## Problem

Let $H$ be an $N$-electron Hamiltonian with one- and two-body terms, and let $D$ be the density matrix of a Slater determinant.

(a) Show that a unitary or antiunitary one-electron operator $g$ that commutes with $H$ and $D$ also commutes with the Fock operator $F[D]$, and that the SCF iteration preserves the symmetry.
(b) Show that a density which is stationary among the symmetric densities is stationary among all determinants.
(c) Show that the Hessian has no elements between inequivalent irreducible representations of the invariance group.
(d) Apply the results to inversion in stretched H$_2$.

## Premises and conventions

The spin orbitals span a complex space $V$ of finite dimension $M$, and every $g$ maps $V$ onto itself. An antiunitary $g$ obeys $gc=c^*g$ for a number $c$ and $\langle gx|gy\rangle=\langle x|y\rangle^*$. Let $h$ be the one-electron operator, $v$ the Hermitian interaction on $V\otimes V$, $P$ the exchange of the two factors, with $PvP=v$, and $W=v(1-P)$.

"$g$ commutes with $H$" means that the operator acting as $g$ on every electron commutes with $H$ for one and for two electrons. The one-electron case gives $gh=hg$. In the two-electron case, subtracting $h\otimes1+1\otimes h$ shows that $v$ commutes with $g\otimes g$ on antisymmetric states. Since $(1-P)/2$ projects on these states and commutes with $g\otimes g$,
$$(g\otimes g)W=W(g\otimes g).$$

A determinant corresponds to the projector $D$ on its occupied spin orbitals, with $D^2=D=D^\dagger$ and $\mathrm{Tr}\,D=N$. By the Slater–Condon rules its energy is
$$E(D)=\mathrm{Tr}\,hD+\tfrac12\mathrm{Tr}\,D\,G[D],\qquad G[X]=\mathrm{Tr}_2\,[W(1\otimes X)],$$
and the Fock operator is $F[D]=h+G[D]$. Because $W$ is Hermitian and $PWP=W$, $G[X]$ is Hermitian for Hermitian $X$, and $\mathrm{Tr}\,Y G[X]=\mathrm{Tr}\,X G[Y]$.

The invariance group $G_D$ consists of all $g$ that commute with $H$ and with $D$. Below, $\mathcal G$ is $G_D$ or any subgroup of it.

## (a) Fock operator and iteration

**Trace rule.** If $\{e_j\}$ is an orthonormal basis, so is $\{ge_j\}$. Hence
$$\mathrm{Tr}\,(gAg^{-1})=\sum_j\langle ge_j|gAe_j\rangle,$$
which is $\mathrm{Tr}\,A$ for unitary $g$ and $(\mathrm{Tr}\,A)^*$ for antiunitary $g$.

**Partial trace.** For a product $A\otimes B$,
$$\mathrm{Tr}_2[(g\otimes g)(A\otimes B)(g\otimes g)^{-1}]=gAg^{-1}\,\mathrm{Tr}(gBg^{-1})=g\,(A\,\mathrm{Tr}B)\,g^{-1}.$$
In the antiunitary case the last step uses $g\,c\,A\,g^{-1}=c^*gAg^{-1}$ with $c=\mathrm{Tr}B$. Every operator on $V\otimes V$ is a sum of such products, so the rule holds for all of them.

**Covariance.** Since $1\otimes gXg^{-1}=(g\otimes g)(1\otimes X)(g\otimes g)^{-1}$ and $W$ commutes with $g\otimes g$,
$$G[gXg^{-1}]=\mathrm{Tr}_2[(g\otimes g)W(1\otimes X)(g\otimes g)^{-1}]=g\,G[X]\,g^{-1}.$$
Adding $h=ghg^{-1}$ gives
$$F[gDg^{-1}]=g\,F[D]\,g^{-1}.$$
If $gDg^{-1}=D$, this reads $F[D]\,g=g\,F[D]$, the first claim.

**Iteration.** Let the next density $D'$ be the projector on the $N$ lowest eigenvectors of $F[D]$, and assume a gap $\varepsilon_N<\varepsilon_{N+1}$. Lagrange interpolation gives a polynomial $\pi$ with real coefficients that equals 1 at the eigenvalues up to $\varepsilon_N$ and 0 at the others. Then $D'=\pi(F[D])$. Real coefficients commute with unitary and antiunitary $g$ alike, so $gD'=D'g$. By induction every later density commutes with $g$, provided that the gap is present at each step.

**Energy.** The covariance and the trace rule give $E(gDg^{-1})=E(D)$ for any projector $D$. No complex conjugation remains, because traces of products of two Hermitian operators are real.

## (b) Stationarity

Nearby determinants are written as $D(K)=e^{K}De^{-K}$, where $K$ belongs to the real vector space
$$T=\{K:\ K^\dagger=-K,\ DKD=0,\ (1-D)K(1-D)=0\}$$
of occupied–virtual rotations. Its inner product is $(K,L)=-\mathrm{Tr}\,KL$, which is real and positive definite.

For $g\in\mathcal G$ put $\rho(g)K=gKg^{-1}$. This maps $T$ to itself: $(gKg^{-1})^\dagger=gK^\dagger g^{-1}$ for both kinds of $g$, and $g$ commutes with $D$. The map is real-linear, and by the trace rule it preserves the inner product. Thus $\rho$ is a real orthogonal representation, also when $\mathcal G$ contains antiunitary elements.

To second order,
$$D(K)=D+[K,D]+\tfrac12[K,[K,D]]+\dots$$
The energy is quadratic in the density, so
$$E(D+\Delta)=E(D)+\mathrm{Tr}\,F\Delta+\tfrac12\mathrm{Tr}\,\Delta G[\Delta].$$
The first-order term is
$$\mathrm{Tr}\,F[K,D]=\mathrm{Tr}\,[D,F]K=(\Gamma,K),\qquad \Gamma=[F,D].$$
$\Gamma$ is anti-Hermitian, and $D\Gamma D=0=(1-D)\Gamma(1-D)$. It therefore lies in $T$ and is the gradient.

By (a), $g$ commutes with both $F$ and $D$, so $\rho(g)\Gamma=\Gamma$. The gradient lies in the invariant subspace
$$T^{\mathcal G}=\{K\in T:\rho(g)K=K\ \text{for all}\ g\in\mathcal G\}.$$
For $K\in T^{\mathcal G}$ the whole curve $e^{tK}De^{-tK}$ consists of symmetric densities. If $D$ is stationary among these, then $(\Gamma,K)=0$ for every $K\in T^{\mathcal G}$. The choice $K=\Gamma$ gives $(\Gamma,\Gamma)=0$, hence
$$[F,D]=0,$$
and $D$ is stationary in all directions of $T$.

## (c) Block structure of the Hessian

At the stationary point $E(D(K))=E(D)+\tfrac12Q(K,K)+\dots$, and the expansions above give
$$Q(K,K)=\mathrm{Tr}\,F[K,[K,D]]+\mathrm{Tr}\,[K,D]\,G[[K,D]].$$
Polarisation defines the symmetric bilinear form $Q(K,L)$, and $Q(K,L)=(K,\mathcal A L)$ defines the Hessian $\mathcal A$, a symmetric real-linear operator on $T$.

The exponential series has real coefficients, so $e^{\rho(g)K}=g\,e^{K}g^{-1}$ and $D(\rho(g)K)=g\,D(K)\,g^{-1}$. The energy is unchanged by $g$. Comparing second-order terms and polarising,
$$Q(\rho(g)K,\rho(g)L)=Q(K,L)\quad\Longrightarrow\quad \mathcal A\,\rho(g)=\rho(g)\,\mathcal A.$$

Since $\rho$ is orthogonal, the orthogonal complement of an invariant subspace is invariant, and $T$ splits into orthogonal irreducible subspaces. Let $S$ and $S'$ be two of them, and let $B:S\to S'$ be $\mathcal A$ followed by projection on $S'$. $B$ commutes with the group action, so its kernel and its image are invariant. By irreducibility $B$ is either zero or bijective, and a bijective $B$ makes $S$ and $S'$ equivalent. Hence
$$(K',\mathcal A K)=0\quad\text{for } K\in S,\ K'\in S' \text{ with } S,S' \text{ inequivalent}.$$

The Hessian is thus block diagonal with one block for each type of real irreducible representation. Equivalent copies share a block and may couple within it. Second derivatives along symmetric densities determine the block on $T^{\mathcal G}$, the trivial representation. Stability in the other blocks is a separate condition.

## (d) Inversion in stretched H$_2$

**Model.** Atomic units are used, with lengths in $a_0$ and energies in $E_\mathrm h$. The protons are fixed at $z=\pm R/2$ with $R$ = 4 $a_0$. The assumed model basis has three normalised s Gaussians $\chi_0,\chi_1,\chi_2$ with centres $z_k=(k-1)R/2$ and a common assumed exponent $\alpha$ = 0.3 $a_0^{-2}$. Inversion $\iota$ exchanges $\chi_0$ and $\chi_2$ and leaves $\chi_1$ in place.

**Integrals.** With $d=(k-l)R/2$, completing the square gives the overlap $S_{kl}=e^{-\alpha d^2/2}$. The kinetic energy is $\tfrac{\alpha}{2}S_{kl}$ from each perpendicular direction and $\tfrac\alpha2(1-\alpha d^2)S_{kl}$ from the axis. The product $\chi_k\chi_l$ is $S_{kl}$ times a unit Gaussian charge of exponent $2\alpha$ at $z=(k+l-2)R/4$.

The mean inverse length of a vector with Gaussian distribution of exponent $\nu$ about a point at distance $d$ follows from Newton's shell theorem:
$$C_\nu(d)=\int_0^\infty\frac{4\pi s^2(\nu/\pi)^{3/2}e^{-\nu s^2}}{\max(s,d)}\,ds=2\sqrt{\frac{\nu}{\pi}}\int_0^1e^{-\nu d^2x^2}dx.$$
For a proton and a charge $\nu=2\alpha$. For two charges, the difference of their positions has $\nu=\alpha$. Therefore
$$h_{kl}=S_{kl}\Big[\tfrac\alpha2(3-\alpha d^2)-C_{2\alpha}\big(\tfrac{(k+l)R}{4}\big)-C_{2\alpha}\big(\tfrac{(k+l-4)R}{4}\big)\Big].$$
For real orbitals with coefficients $a_k,b_k$ put $q^{ab}_s=\sum_{k+l=s}a_kb_lS_{kl}$. Then, with electron 1 on the left of the bar and electron 2 on the right,
$$(ab|cd)=\sum_{s,t=0}^{4}q^{ab}_s\,q^{cd}_t\,C_\alpha\big(\tfrac{(s-t)R}{4}\big).$$

**Symmetric stationary point.** The normalised combinations are $\gamma_1\propto\chi_0+\chi_2$, $\gamma_2\propto\chi_1-\langle\gamma_1|\chi_1\rangle\gamma_1$ and $u\propto\chi_0-\chi_2$. Both spins occupy
$$\phi=\cos\theta\,\gamma_1+\sin\theta\,\gamma_2,$$
and the virtual orbitals are $w=-\sin\theta\,\gamma_1+\cos\theta\,\gamma_2$ (even) and $u$ (odd). With $f_{ab}=h_{ab}+(ab|\phi\phi)$,
$$E(\theta)=2h_{\phi\phi}+(\phi\phi|\phi\phi)+\frac1R,\qquad \frac{dE}{d\theta}=4f_{w\phi}.$$
The derivative vanishes at $\theta$ = 0.0728 rad, where $E$ = −0.76481 $E_\mathrm h$.

**Symmetry sectors.** The operators $\iota$, the spin matrices $\sigma_x$ and $\sigma_z$, and complex conjugation $\mathcal K$ in this real basis commute with $H$ and $D$. On $T$, which has $2\cdot2\cdot4=16$ real dimensions, they act as commuting involutions:

- $\iota$ gives $+$ for rotations into $w$ and $-$ for rotations into $u$.
- $\sigma_z$ gives $+$ for spin-conserving and $-$ for spin-flipping rotations.
- $\mathcal K$ gives $+$ for real and $-$ for imaginary rotations.
- $\sigma_x$ exchanges the two spins and gives $\pm$ for their even and odd combinations.

Each of the 16 sign patterns occurs once, so by (c) the Hessian is diagonal in these combinations. The pattern with four plus signs is the variation of $\theta$. By (b), the single condition $f_{w\phi}=0$ makes all 16 first derivatives vanish.

**Hessian values.** Consider real spin-conserving rotations by small amounts $x_\alpha,x_\beta$ into a virtual orbital $a$:
$$\phi_\sigma=(1-\tfrac12x_\sigma^2)\phi+x_\sigma a.$$
With one electron per spin, the same-spin Coulomb and exchange terms cancel, and the electronic energy is $h_{\alpha\alpha}+h_{\beta\beta}+(\phi_\alpha\phi_\alpha|\phi_\beta\phi_\beta)$. Its second-order part is
$$(x_\alpha^2+x_\beta^2)\,\Delta_a+4x_\alpha x_\beta K_a,\qquad \Delta_a=f_{aa}-f_{\phi\phi},\quad K_a=(\phi a|\phi a).$$
Setting $x_\alpha=\pm x_\beta=y/\sqrt2$ gives $(\Delta_a\pm2K_a)y^2$. This equals $\tfrac12Q$, while $(K,K)=2y^2$, so the eigenvalues of $\mathcal A$ are
$$\lambda_a^\pm=\Delta_a\pm2K_a.$$

| Virtual orbital | Inversion | $\Delta_a$ / $E_\mathrm h$ | $K_a$ / $E_\mathrm h$ | $\lambda_a^+$ / $E_\mathrm h$ | $\lambda_a^-$ / $E_\mathrm h$ |
|---|---|---|---|---|---|
| $w$ | even | 0.628 | 0.0787 | 0.786 | 0.471 |
| $u$ | odd | 0.101 | 0.176 | 0.452 | −0.251 |

Both even eigenvalues are positive, while $\lambda_u^-$ is negative. The inversion-symmetric density is therefore a saddle point of the model. Its energy falls when the two spins rotate into $u$ with opposite signs. Inversion changes $y$ into $-y$, so the lower-energy densities on this path occur in pairs that inversion exchanges.

The angle $\tau$ of the finite rotations $\phi_\alpha=\cos\tau\,\phi+\sin\tau\,u$ and $\phi_\beta=\cos\tau\,\phi\pm\sin\tau\,u$ is varied in the figure, with $R$ = 4 $a_0$, $\alpha$ = 0.3 $a_0^{-2}$ and the orbitals $\phi$ and $u$ held fixed. For equal signs the symmetric density at $\tau=0$ is a minimum of the energy. For opposite signs it is a maximum between two equally deep minima, which inversion exchanges.

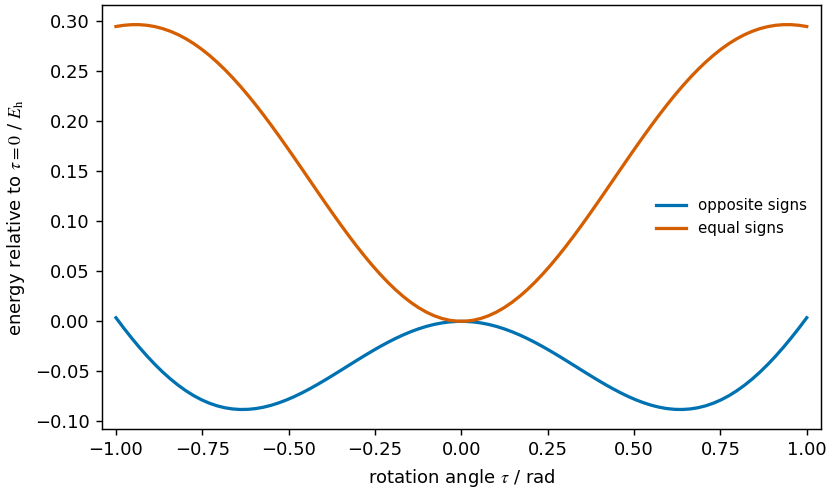

**The iteration at this point.** The Fock operator does not mix $w$ with $u$, because it commutes with $\iota$, and it does not mix either with $\phi$, because $D$ is stationary. Its level differences are
$$\varepsilon_a-\varepsilon_\phi=\Delta_a+(\phi\phi|aa)-K_a,$$
which gives 0.991 $E_\mathrm h$ for $w$ and 0.357 $E_\mathrm h$ for $u$. Both are positive, so the two lowest spin orbitals are again $\phi$ with either spin. The SCF iteration started at $D$ returns $D$, although the energy decreases along the odd direction $\lambda_u^-$.